## Reading trap chains from two transmissions

A model ZrO₂ capacitor dielectric has thickness $t$ = 6 ± 0.1 nm. A transport calculation on it yields the following values, made up for this exercise and rounded. The errors are independent standard deviations.

| Quantity | Value | Relative error |
|---|---|---|
| Trap-free transmission $T_0$ | 2.3 × 10⁻¹⁶ | 20 % |
| Mean transmission $T_m$ over the area | 2.1 × 10⁻⁹ | 10 % |

**Task.** Infer the decay constant $k$ of the wave amplitude and the probability factor $p$ that each added trap costs.

**Premises.** A chain of $N$ evenly spaced traps transmits as $e^{-2kt/(N+1)}$ and occurs with weight $p^N$, where $p\ll1$. Prefactors are one, $N$ is continuous, and the mean is represented by its largest contribution.

### Step 1: Find the dominant chain

Write $M=N+1$, $a=2kt$ and $\lambda=\ln(1/p)$. The logarithm of a contribution is

$$f(M)=-\lambda(M-1)-\frac{a}{M}.$$

**Predict:** which term favours more traps, and where do the two balance?

The second term favours more traps, the first fewer. Setting $f'(M)=-\lambda+a/M^2=0$ gives

$$M=\sqrt{\frac{a}{\lambda}},\qquad f_{\max}=\lambda-2\sqrt{a\lambda}.$$

Since $f''=-2a/M^3<0$, this is the maximum. It lies at $N>0$ when $a>\lambda$.

### Step 2: Invert the data

The trap-free film has $N=0$, so $a=-\ln T_0$ = 36.0. The mean gives $Y=-\ln T_m$ = 20.0, with $Y=2\sqrt{a\lambda}-\lambda$.

**Predict:** what does $a-Y$ become when you complete the square?

$$a-Y=(\sqrt a-\sqrt\lambda)^2.$$

The condition $a>\lambda$ selects the positive root $\sqrt a-\sqrt\lambda$, hence

$$\lambda=\left(\sqrt a-\sqrt{a-Y}\right)^2,\qquad p=e^{-\lambda},\qquad k=\frac{a}{2t}.$$

The data give $\lambda$ = 3.99, which satisfies $a>\lambda$. The dominant chain has $M$ = 3.00, that is, $N$ = 2.00.

The sum $f$ peaks at $N$ = 2.00, where the gain from shorter tunnelling steps is balanced by the cost of further traps. The curves show $f$ and its two terms against $N$, with $a$ = 36.0 and $\lambda$ = 3.99 held fixed.

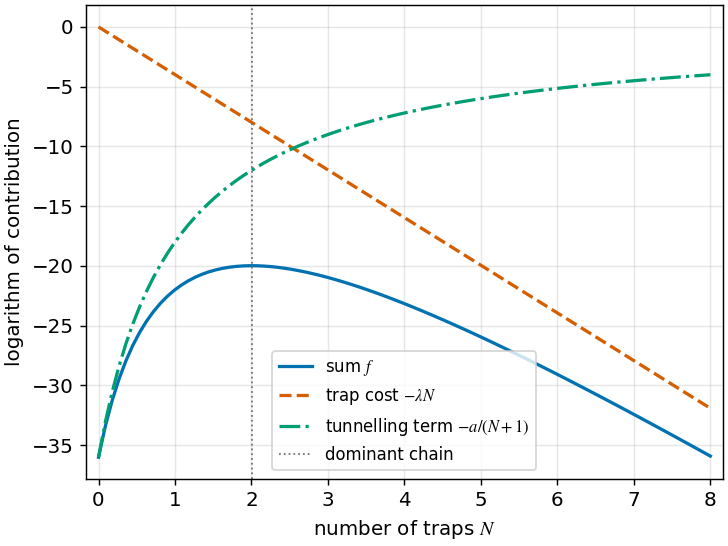

### Step 3: Carry the errors through

To first order, $da=-dT_0/T_0$ and $dY=-dT_m/T_m$. The relative errors $r_0$ and $r_m$ of the transmissions are therefore the absolute errors of $a$ and $Y$.

**Predict:** does an error in thickness affect $p$?

It does not: $\lambda$ depends on $a$ and $Y$, which come from the transmissions without use of $t$. Differentiating $Y=2\sqrt{a\lambda}-\lambda$ gives

$$dY=\frac{da}{M}+(M-1)\,d\lambda,$$

and $dp/p=-d\lambda$, so

$$\frac{\sigma_p}{p}=\sigma_\lambda=\frac{1}{M-1}\sqrt{r_m^2+\frac{r_0^2}{M^2}}.$$

For fixed nonzero data errors this grows without bound as $M\to1$, where the dominant chain loses its traps. For the decay constant, $dk/k=da/a-dt/t$ gives

$$\frac{\sigma_k}{k}=\sqrt{\left(\frac{r_0}{a}\right)^2+\left(\frac{\sigma_t}{t}\right)^2}.$$

Here the thickness term is the larger one.

### Answer

- $k$ = 3.00 ± 0.05 nm⁻¹
- $p$ = 0.0185 ± 0.0011

These errors cover the data, under the stated premises.